# Koopmans' theorem and the sign of the relaxation correction

## Statement

**Premises and conventions.** The nuclei are fixed and the Hamiltonian $H$ is non-relativistic and free of spin-dependent terms. Atomic units are used in the formulas. The number of electrons $N$ is even. The determinant $\Phi$ doubly occupies $N/2$ real orthonormal orbitals $\varphi_k$ and satisfies the Hartree-Fock equations, with energy $E(N)=\langle\Phi|H|\Phi\rangle$. The canonical orbitals obey $F\varphi_k=\varepsilon_k\varphi_k$, where $F$ is the Fock operator of $\Phi$. An ionisation energy (IE) is the energy of the ion minus that of the parent, at the same nuclear positions.

Let $\Phi_k$ be the determinant left when one electron is removed from $\varphi_k$ and all other orbitals are kept frozen, and let $E(N-1,k)$ be its energy.

1. **Koopmans' theorem.** The frozen-orbital ionisation energy is
$$E(N-1,k)-E(N)=-\varepsilon_k .$$
2. **One-hole space.** The canonical orbitals diagonalise $H$ among the one-hole determinants: $\langle\Phi_j|H|\Phi_k\rangle=\delta_{jk}\,[E(N)-\varepsilon_k]$.
3. **Sign of relaxation.** Let $\mathrm{IE}_{\Delta\mathrm{SCF}}(\Gamma)$ be the ionisation energy obtained with the lowest ion determinant of symmetry $\Gamma$. For every occupied $\varphi_k$ of that symmetry,
$$\mathrm{IE}_{\Delta\mathrm{SCF}}(\Gamma)\le-\varepsilon_k .$$
4. **Two-electron ion.** For nuclear charge $Z$ and a variationally screened 1s orbital, relaxation lowers the ionisation energy by $\sigma^2/2$ with $\sigma=5/16$, independently of $Z$.

## Proof of the one-hole formula

### Hamiltonian and commutator

Let $p,q,r,s$ label orthonormal spin orbitals, and let $a_p^\dagger$ and $a_p$ create and annihilate an electron in them. Then
$$H=V_{nn}+\sum_{pq}h_{pq}a_p^\dagger a_q+\frac12\sum_{pqrs}\langle pq|rs\rangle\,a_p^\dagger a_q^\dagger a_s a_r .$$
Here $V_{nn}$ is the constant nuclear repulsion and $h$ contains the kinetic energy and the nuclear attraction. In $\langle pq|rs\rangle$, electron 1 occupies $p$ and $r$, and electron 2 occupies $q$ and $s$.

The anticommutators $\{a_p^\dagger,a_k\}=\delta_{pk}$ and $\{a_p,a_k\}=0$ give
$$[a_p^\dagger a_q,a_k]=-\delta_{pk}a_q .$$
The pair $a_sa_r$ commutes with $a_k$, since moving $a_k$ through it changes the sign twice. Hence
$$[a_p^\dagger a_q^\dagger a_sa_r,a_k]=(\delta_{qk}a_p^\dagger-\delta_{pk}a_q^\dagger)\,a_sa_r .$$

Insert this into the two-electron sum. In the term with $\delta_{qk}$, use $\langle pk|rs\rangle=\langle kp|sr\rangle$, exchange the names $r$ and $s$, and reverse the order of the two annihilators. This term then equals the one with $\delta_{pk}$, so the factor $1/2$ disappears:
$$[H,a_k]=-\sum_q h_{kq}a_q-\sum_{qrs}\langle kq|rs\rangle\,a_q^\dagger a_sa_r .$$

### Matrix elements

Let $j$ and $k$ now be occupied spin orbitals, and set $\Phi_k=a_k\Phi$. Moving $H$ to the right of $a_k$ gives
$$\langle\Phi_j|H|\Phi_k\rangle=\langle\Phi|a_j^\dagger a_kH|\Phi\rangle+\langle\Phi|a_j^\dagger[H,a_k]|\Phi\rangle .$$

For the first term, take the adjoint of $a_j^\dagger a_k$ and let it act on the bra determinant. The result is $a_k^\dagger a_j\Phi=\delta_{jk}\Phi$: if $j\ne k$, the spin orbital $k$ is still filled and cannot accept a second electron. The first term is therefore $\delta_{jk}E(N)$.

For the second term, the expectation values in a determinant are
$$\langle a_j^\dagger a_q\rangle=\delta_{jq},\qquad \langle a_j^\dagger a_q^\dagger a_sa_r\rangle=n_q(\delta_{jr}\delta_{qs}-\delta_{js}\delta_{qr}),$$
where $n_q$ is 1 for an occupied and 0 for an empty spin orbital. The second term becomes
$$-h_{kj}-\sum_{q\,\mathrm{occ}}\big(\langle kq|jq\rangle-\langle kq|qj\rangle\big)=-F_{kj},$$
which defines the Fock matrix element $F_{kj}$. Thus
$$\boxed{\;\langle\Phi_j|H|\Phi_k\rangle=\delta_{jk}E(N)-F_{kj}\;}$$

This formula uses orthonormality and the determinantal form of $\Phi$. It does not use the Hartree-Fock equations.

### Canonical orbitals

For a closed shell, the sum over the spins of the occupied electrons gives
$$F=h+\sum_{i=1}^{N/2}(2J_i-K_i),$$
with Coulomb operators $J_i$ and exchange operators $K_i$. This operator is the same for both spins and has no elements between different spins.

A real orthogonal rotation of the occupied orbitals, applied equally to both spins, multiplies $\Phi$ by the square of its determinant, which is 1. It leaves $\Phi$, $E(N)$ and $F$ unchanged. One may therefore choose the rotation that diagonalises $F$ in the occupied space. The Hartree-Fock equations also require $F$ to have no elements between occupied and empty orbitals, so the orbitals obtained are eigenfunctions of $F$.

With $F_{kj}=\varepsilon_k\delta_{kj}$, the boxed formula gives results 1 and 2. $\square$

**Count of the interactions.** Write $J_{kj}$ and $K_{kj}$ for the Coulomb and exchange integrals between $\varphi_k$ and $\varphi_j$. Removing one electron from $\varphi_k$ deletes $h_{kk}$, the repulsion $J_{kk}$ from its partner, and $2J_{kj}-K_{kj}$ for every other doubly occupied orbital. Since $K_{kk}=J_{kk}$, the deleted energy is
$$h_{kk}+J_{kk}+\sum_{j\ne k}(2J_{kj}-K_{kj})=h_{kk}+\sum_j(2J_{kj}-K_{kj})=\varepsilon_k ,$$
in agreement with result 1.

**Mixing frozen holes.** A normalised state $\sum_kc_k\Phi_k$ has energy $E(N)-\sum_k|c_k|^2\varepsilon_k$. This is a weighted mean of the energies $E(N)-\varepsilon_k$, so it cannot lie below the smallest of them. Any energy lower than this requires a state outside the frozen one-hole space.

## Proof of the relaxation inequality

### Symmetry of the hole state

Assume that every spatial symmetry operation of the nuclear framework maps the occupied space onto itself. It then acts as $\varphi_k\to\sum_jU_{jk}\varphi_j$ with a real orthogonal matrix $U$. As shown above, $\Phi$ is unchanged by such a rotation. The annihilator $a_k$ of either spin transforms with the same real coefficients as $\varphi_k$, so
$$\Phi_k\to\sum_jU_{jk}\Phi_j .$$
The hole determinant has the spatial symmetry of the orbital from which the electron was taken. Its doubly occupied orbitals carry no spin, so it is a doublet.

The operator $F$ is built from the invariant occupied space and commutes with the symmetry operations. Its eigenfunctions can therefore be chosen to belong to definite symmetry species $\Gamma$ and, for a degenerate species, to definite rows.

### Variational step

Let $\mathcal D_\Gamma$ be the set of all normalised $(N-1)$-electron doublet determinants with a chosen spin projection, species $\Gamma$ and row. Define
$$E_{\mathrm{SCF}}(N-1,\Gamma)=\min_{\Psi\in\mathcal D_\Gamma}\langle\Psi|H|\Psi\rangle ,$$
with the minimum assumed to be attained. The ΔSCF ionisation energy is
$$\mathrm{IE}_{\Delta\mathrm{SCF}}(\Gamma)=E_{\mathrm{SCF}}(N-1,\Gamma)-E(N).$$

If $\varphi_k$ has the chosen species and row, the frozen determinant $\Phi_k$ is a member of $\mathcal D_\Gamma$. A minimum over a set cannot exceed the value at one of its members:
$$E_{\mathrm{SCF}}(N-1,\Gamma)\le E(N-1,k).$$
Subtracting $E(N)$ and using Koopmans' theorem gives
$$\mathrm{IE}_{\Delta\mathrm{SCF}}(\Gamma)=-\varepsilon_k-R_k,\qquad R_k=E(N-1,k)-E_{\mathrm{SCF}}(N-1,\Gamma)\ge0 .$$
This is result 3. $\square$

The relaxation correction $-R_k$ to the Koopmans value is thus never positive. If several occupied orbitals have the same symmetry, the inequality holds for each, and the highest $\varepsilon_k$ gives the tightest bound. The proof refers to the minimum in $\mathcal D_\Gamma$. It gives no bound for a higher stationary determinant of the same symmetry.

## The two-electron ion with a screened 1s orbital

### Energy integrals

Take one nucleus of charge $Z$ and two electrons in the normalised orbital
$$\varphi_\zeta(r)=\sqrt{\zeta^3/\pi}\;e^{-\zeta r},\qquad \zeta>0 .$$
The kinetic energy per electron is
$$\frac12\int|\nabla\varphi_\zeta|^2\,d^3r=\frac{\zeta^2}{2},$$
because $|\nabla\varphi_\zeta|=\zeta\varphi_\zeta$. The nuclear attraction is
$$-Z\int\frac{\varphi_\zeta^2}{r}\,d^3r=-4Z\zeta^3\int_0^\infty re^{-2\zeta r}\,dr=-Z\zeta .$$

For the repulsion, first find the potential of one electron's density. Charge inside radius $r$ acts as if at the centre, and a shell of radius $s>r$ contributes its charge divided by $s$:
$$v(r)=\frac{4\zeta^3}{r}\int_0^rs^2e^{-2\zeta s}\,ds+4\zeta^3\int_r^\infty se^{-2\zeta s}\,ds=\frac1r-\Big(\zeta+\frac1r\Big)e^{-2\zeta r}.$$
Averaging over the other electron gives
$$J=4\zeta^3\int_0^\infty r^2e^{-2\zeta r}v(r)\,dr=\zeta-\frac{\zeta}{8}-\frac{\zeta}{4}=\frac58\zeta .$$

### Parent ion

The energy of the doubly occupied determinant is
$$E_2(\zeta)=\zeta^2-2Z\zeta+\frac58\zeta=\zeta^2-2(Z-\sigma)\zeta,\qquad\sigma=\frac5{16}.$$
For $Z>\sigma$ the minimum lies at
$$\zeta_0=Z-\sigma,\qquad E_2(\zeta_0)=-\zeta_0^2 .$$

In the one-dimensional space spanned by $\varphi_{\zeta_0}$, the Fock matrix is a single number. Since $2J-K=J$ for one doubly occupied orbital, this number is
$$\varepsilon=\frac{\zeta_0^2}{2}-Z\zeta_0+\frac58\zeta_0 .$$
Substituting $Z=\zeta_0+\sigma$ and $5/8=2\sigma$ yields
$$-\varepsilon=\frac{\zeta_0^2}{2}-\sigma\zeta_0 .$$

Here $\varepsilon$ is the expectation value of $F$. The orbital is not an eigenfunction of $F$ in the full space: $F\varphi_{\zeta_0}/\varphi_{\zeta_0}$ equals $-\zeta_0^2/2+(\zeta_0-Z)/r+v(r)$, which diverges at the nucleus because $\zeta_0\ne Z$. The frozen-orbital identity still applies, because the boxed one-hole formula holds for any orthonormal occupied orbitals.

### Frozen and relaxed product ion

With one electron left, the energy is
$$E_1(\zeta)=\frac{\zeta^2}{2}-Z\zeta=-\frac{Z^2}{2}+\frac{(\zeta-Z)^2}{2}.$$
The frozen ion has $\zeta=\zeta_0$. The relaxed ion has $\zeta=Z$ and energy $-Z^2/2$. This is the hydrogen-like ground-state energy, so admitting more general orbitals would not lower it further. Consequently
$$R=E_1(\zeta_0)-E_1(Z)=\frac{(Z-\zeta_0)^2}{2}=\frac{\sigma^2}{2},$$
$$\mathrm{IE}_{\Delta\mathrm{SCF}}=\zeta_0^2-\frac{Z^2}{2}=-\varepsilon-\frac{\sigma^2}{2}.$$
This proves result 4. $\square$

The Koopmans value is positive for $Z>3\sigma$, whereas the relaxed value is positive for $Z>(2+\sqrt2)\sigma$. The charge $Z=1$ lies between these thresholds. For H⁻ in this model, relaxation therefore changes the sign of the ionisation energy.

The nuclear charge $Z$, treated as continuous, is varied around the value for H⁻, and the Koopmans and ΔSCF ionisation energies of the model are plotted with $\sigma=5/16$ fixed. The ΔSCF curve lies below the Koopmans curve by the constant amount $\sigma^2/2$. The Koopmans value crosses zero at $Z=$ 0.9375 and the ΔSCF value at $Z=$ 1.0669, on opposite sides of $Z=1$.

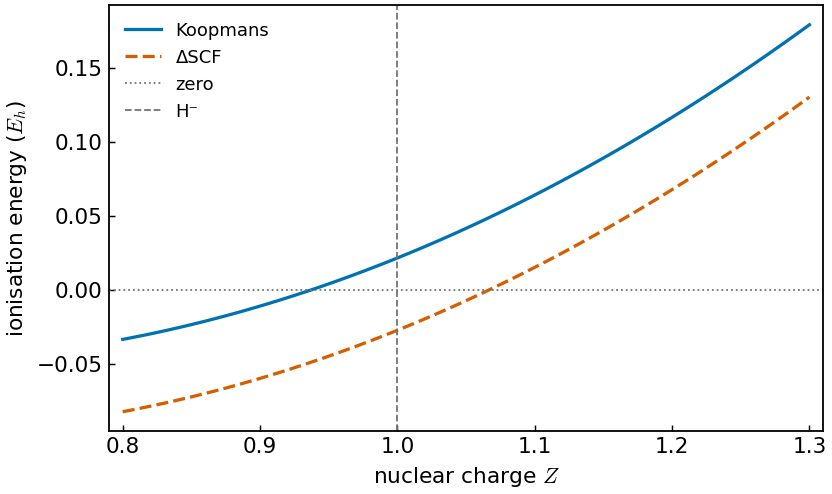

### Correlation acts in the opposite direction

Let $E_0$ be the ground-state energy of $H$ for the two-electron ion. The variational principle gives $E_0\le-\zeta_0^2$, while the one-electron ion already has its ground-state energy $-Z^2/2$. Therefore
$$-\frac{Z^2}{2}-E_0\ge\mathrm{IE}_{\Delta\mathrm{SCF}} .$$
Replacing the screened determinant by the ground state of $H$ can raise the ionisation energy and cannot lower it. Relaxation lowers it. These two inequalities alone do not decide whether the Koopmans value lies above or below the ionisation energy of $H$.

## Numerical illustration: Li⁺ to Li²⁺

For Li⁺, $Z=$ 3 and the screened exponent is $\zeta_0=$ 2.6875. The formulas above give the following model values, with $E_h$ denoting the hartree.

| Quantity | Formula | Value in $E_h$ |
|---|---|---|
| Energy of Li⁺ | $-\zeta_0^2$ | -7.2227 |
| Frozen Li²⁺ | $\zeta_0^2/2-Z\zeta_0$ | -4.4512 |
| Relaxed Li²⁺ | $-Z^2/2$ | -4.5000 |
| Koopmans IE | $\zeta_0^2/2-\sigma\zeta_0$ | 2.7715 |
| ΔSCF IE | $\zeta_0^2-Z^2/2$ | 2.7227 |
| Relaxation energy $R$ | $\sigma^2/2$ | 0.0488 |

In electronvolts, the Koopmans value is 75.42 eV and the ΔSCF value is 74.09 eV. Relaxation lowers the ionisation energy by 1.33 eV.

The orbital contracts as its exponent rises from $\zeta_0$ to $Z$. This raises the kinetic energy by 0.8887 $E_h$ and changes the nuclear attraction energy by -0.9375 $E_h$. Their sum is $-R$, the negative relaxation correction required by the inequality.